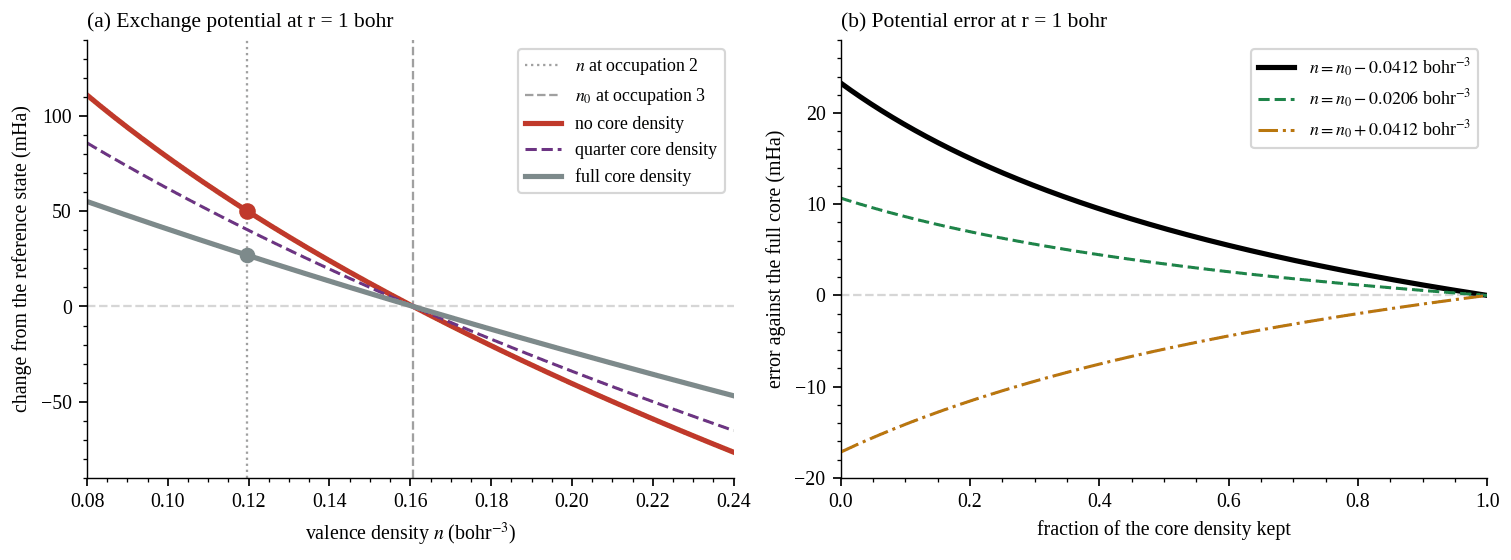

**Prediction: generate the same pseudopotential at occupation 2 instead of 3, and the error for a density increase of 0.0412 bohr⁻³ will become the present black curve of panel (b), reflected in the zero line.**

The argument starts at the point in panel (a) where all three curves meet. Generating a pseudopotential includes an unscreening step: the potential of the valence electrons in one reference state is subtracted, and the remainder is stored as the ionic potential. When the density later changes, the exchange potential is added back. At the reference density this restores exactly what was removed, whatever fraction of the core density was included, provided both steps use the same fraction. The meeting point therefore marks a setting of the method, the reference occupation.

Now move that setting to the dotted line, keeping the core and the two marked valence densities fixed. Exchange depends on the total density as $-(n+sc)^{1/3}$, where $n$ is the valence density, $c$ the core density and $s$ the fraction kept. A new reference changes only the constant subtracted from each curve. In panel (a), each curve should slide down rigidly until it crosses zero at the dotted line. Red has the farthest to go, grey the least.

The vertical gap between the red and grey markers then closes, and a gap of the same size opens at the dashed line, with red below grey. This is why the new error for the upward step mirrors the old error for the downward step: both compare the same two densities. The present orange curve also describes an upward step of 0.0412 bohr⁻³, but from a denser reference, and it starts closer to zero.

The new black curve, for a further decrease of 0.0412 bohr⁻³, can be estimated too. It needs $n\approx0.078$ bohr⁻³, just beyond the left edge of panel (a). At that edge, red lies about 56 mHa above grey. Subtract the gap between the markers and about 33 mHa remains. The new black curve should therefore start slightly above 33 mHa, beyond the top of the present axis in panel (b). Without the core, the cube root bends most strongly at low density, so equal density steps cost more from a dilute reference.

All curves in panel (b) should still reach zero at the right edge. The two settings thus do different jobs: the reference occupation chooses where the potential is exact, while the core fraction controls how quickly it goes wrong elsewhere. Changing the reference between occupations 2 and 3 only moves their disagreement around. With the reference at one of them, the other carries it all; a reference density between the two splits it into two smaller errors of opposite sign.

These numbers belong to a model atom with a frozen four-electron core, treated with local exchange alone, and they are potential errors at one radius. Shifts of the energy levels would require weighting the error over the whole valence density.